Diborane dissociation and doping order: K from a boron doping series

PROBLEM

Silicon is grown at 600 °C in hydrogen at a total pressure of 10⁵ Pa, with trace diborane as the dopant gas. The supplied diborane pressure p₀ is varied and the boron concentration N in each layer is measured. The data are made up for this exercise and rounded as readings are.

Layer | p₀ / Pa | N / cm⁻³
1 | 10 | 5.81 × 10¹⁸
2 | 20 | 1.09 × 10¹⁹
3 | 40 | 2.10 × 10¹⁹
4 | 80 | 3.78 × 10¹⁹
5 | 160 | 6.39 × 10¹⁹
6 | 320 | 1.08 × 10²⁰

Given errors:
- Each N has an independent random error of relative standard deviation σ = 2 %, rounding included.
- All N share one calibration factor, uncertain by 10 %.
- All p₀ share one calibration factor, uncertain by 1 %.

Find:
(a) the dissociation constant K of B₂H₆ ⇌ 2 BH₃ and the incorporation coefficient a;
(b) their errors;
(c) the pressure at which the doping order is midway between its limits;
(d) N at p₀ = 240 Pa, with its random error.

PREMISES AND CONVENTIONS

- p₁ is the pressure of BH₃ and p₂ that of B₂H₆. K = p₁²/p₂ has the unit of pressure.
- p₀ is the partial pressure that the supplied diborane would have in the reactor if none dissociated.
- The gas is ideal, the dissociation is at equilibrium, and BH₃ and B₂H₆ are the sole boron species in the gas.
- Uptake by the layer leaves the gas composition unchanged.
- BH₃ is the sole source of boron in the layer. Growth rate and silicon supply are the same for all layers, and N = a p₁ with constant a.
- Each dissociation adds one molecule. The total number of molecules therefore grows by at most the fraction p₀/Ptot, where Ptot is the total pressure. This is at most 0.32 % in the series and is set to zero below.

MODEL

Boron balance: 2p₀ = p₁ + 2p₂. Insert p₂ = p₁²/K:

p₁²/K + p₁/2 − p₀ = 0.

The positive root is

p₁ = (K/4)(s − 1), s = √(1 + 16p₀/K).

Limits:
- p₀/K → 0: p₁ → 2p₀, first order.
- p₀/K → ∞: p₁/√(Kp₀) → 1, half order.

Define the local doping order n = d ln N/d ln p₀ at fixed K and a. Since ds/dp₀ = 8/(Ks) and 16p₀/K = s² − 1,

n = 8p₀/[Ks(s − 1)] = (s + 1)/(2s) = 1/2 + 1/(2s).

Consequences:
- n falls steadily from 1 to 1/2 as p₀ rises.
- n = 3/4 at s = 2, which is p₀ = (3/16) K.
- The limiting laws 2p₀ and √(Kp₀) cross at p₀ = K/4.

FIRST ESTIMATE FROM TWO LAYERS

Put p₁ = N/a into the quadratic and divide by N:

p₀/N = b + mN, b = 1/(2a), m = 1/(a²K).

The plot of p₀/N against N is a straight line. Its intercept b and slope m give

a = 1/(2b), K = 4b²/m.

The line through layers 1 and 6 gives K = 897 Pa and a = 3.03 × 10¹⁷ cm⁻³ Pa⁻¹.

FIT TO ALL LAYERS

The random errors are relative, so the fit is made in ln N. All logarithms are of numerical values in Pa and cm⁻³. With M = 6 layers, minimise

Q = Σ rᵢ², rᵢ = ln Nᵢ − ln a − ln p₁(p₀ᵢ, K).

The derivative with respect to ln K is needed. p₁ is K times a function of p₀/K, hence

g = ∂ ln p₁/∂ ln K = 1 − n = 1/2 − 1/(2s).

The two conditions for a minimum are:
- ∂Q/∂ ln a = 0: Σ rᵢ = 0, so ln a is the mean of ln Nᵢ − ln p₁ᵢ.
- ∂Q/∂ ln K = 0: Σ rᵢgᵢ = 0.

The first condition eliminates a. The second is then one equation for K, solved numerically between K = 320 Pa and K = 3200 Pa:

K = 902 Pa
a = 3.00 × 10¹⁷ cm⁻³ Pa⁻¹

Layer | p₁ / Pa | order n | residual r / %
1 | 19.2 | 0.961 | 0.9
2 | 37.0 | 0.930 | -1.7
3 | 69.3 | 0.882 | 0.9
4 | 125 | 0.821 | 0.6
5 | 216 | 0.755 | -1.5
6 | 357 | 0.693 | 0.8

Consistency: Q/σ² = 2.0. Six data less two parameters leave 4 degrees of freedom, and 4 is the expectation of Q/σ² in the linearised model. The value found lies below it, so the residuals give no sign of scatter beyond the stated σ.

The supplied diborane pressure p₀ is varied in the plot of N, with K = 902 Pa and a = 3.00 × 10¹⁷ cm⁻³ Pa⁻¹ held at their fitted values; the six readings and the two limiting laws are shown with the fit. The readings follow the fitted curve as it bends away from the first-order line. The curve stays below both limiting lines and approaches the half-order line only at pressures above the series.

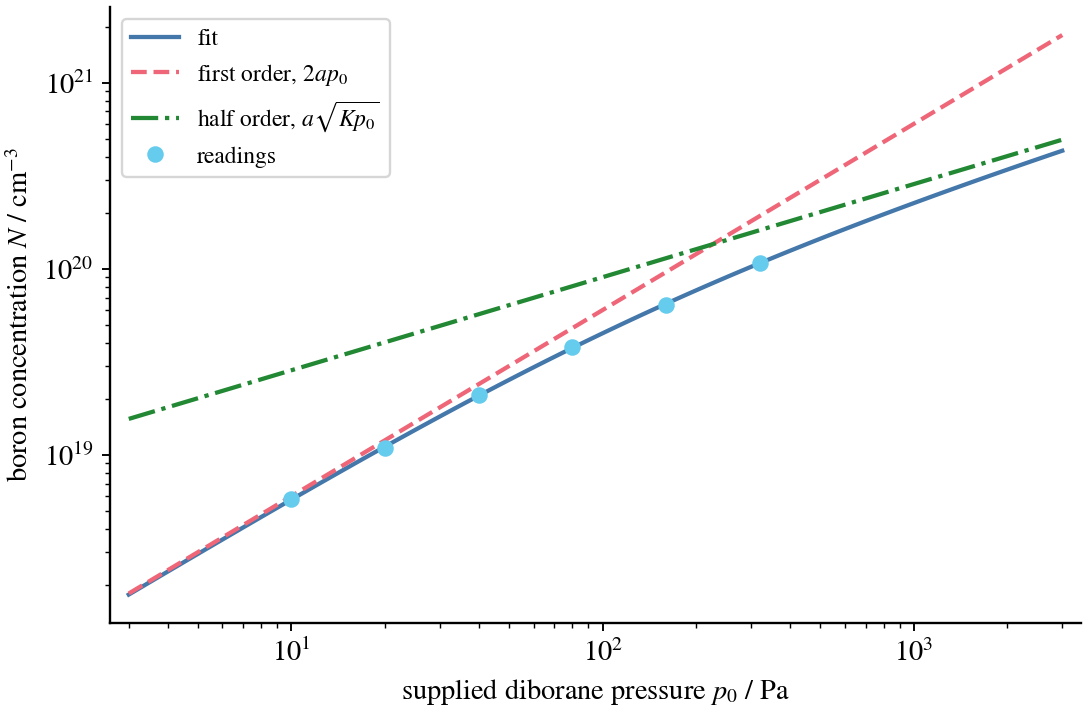

RANDOM ERRORS

Let eᵢ be the error of ln Nᵢ, and let α and κ be the resulting errors of ln a and ln K. To first order in the errors,

rᵢ = eᵢ − α − gᵢκ.

A bar denotes the mean over the layers. The condition Σ rᵢ = 0 gives

α = ē − ḡκ.

Since Σ rᵢ = 0, the second condition may be written Σ rᵢ(gᵢ − ḡ) = 0. The change of gᵢ with K multiplies rᵢ and is of second order. Hence

κ = Σ(gᵢ − ḡ)eᵢ/S, S = Σ(gᵢ − ḡ)² = Σ(nᵢ − n̄)².

The eᵢ are independent with variance σ², and ē is uncorrelated with κ because Σ(gᵢ − ḡ) = 0. Therefore

var κ = σ²/S
var α = σ²(1/M + ḡ²/S)
cov(α, κ) = −ḡσ²/S.

The spread of the doping orders in the series fixes the precision of K. If all layers had the same order, S would vanish and K would be undetermined.

With S = 0.0534 at the fitted K:
- random error of K: 8.7 %
- random error of a: 1.6 %
- correlation coefficient of ln a and ln K: −0.86

The negative sign has a direct reading: a larger K means more BH₃ at given p₀, and a smaller a then reproduces the same N.

For the two-layer estimate M = 2 and S = (n₁ − n₆)²/2, so the random error of K is √2 σ/|n₁ − n₆| = 11 %. The four further layers reduce it to the value above.

A bound for any series of M layers follows from 1/2 < n < 1. The sum of squared deviations is smallest about the mean, so

S ≤ Σ(nᵢ − 3/4)² < M/16.

The random error of K thus exceeds 4σ/√M, here 3.3 %, however the six pressures are chosen. The bound is approached when half of the layers lie deep in the first-order range and half deep in the half-order range.

CALIBRATION ERRORS

Let the true pressures be λ times the readings and the true concentrations μ times the readings. The model scales as

p₁(λp₀, λK) = λ p₁(p₀, K).

The corrected parameters are therefore λK and (μ/λ)a.
- The calibration of N leaves K unchanged.
- The pressure calibration enters K in full.
- Both calibrations enter a.

Taking the calibration errors as independent of each other and of the random errors, add the squares of the relative errors:

relative error of K: 8.7 %
relative error of a: 10 %

ANSWERS

(a), (b)
K = 902 Pa with standard error 79 Pa.
a = 3.00 × 10¹⁷ cm⁻³ Pa⁻¹ with standard error 3.1 × 10¹⁶ cm⁻³ Pa⁻¹.
Both belong to the made-up data and are not values for real diborane.

At the growth temperature T = 873.15 K and with the standard pressure p° = 10⁵ Pa, K corresponds to a standard reaction Gibbs energy

ΔG° = −RT ln(K/p°) = 34.2 kJ/mol.

Its error is RT times the relative error of K, 0.63 kJ/mol.

(c) The order is 3/4 at p₀ = (3/16) K = 169 Pa, with standard error 15 Pa. The fitted midpoint lies inside the series. The order falls from 0.961 in layer 1 to 0.693 in layer 6, so the series covers part of the change and stops short of the half-order limit.

(d) At a new pressure with g = g*, the error of ln N is α + g*κ. Its variance is

σ²[1/M + (g* − ḡ)²/S].

At p₀ = 240 Pa the prediction is N = 8.75 × 10¹⁹ cm⁻³ with a random error of 1.3 %. Dropping the covariance would give 2.9 %, which is too large: the errors of a and K partly cancel in N.

The calibration factors cancel in this prediction if both the new p₀ and the new N are readings on the same scales as the series. The parameters λK and (μ/λ)a turn a pressure λp₀ into a concentration μN, which is read as N.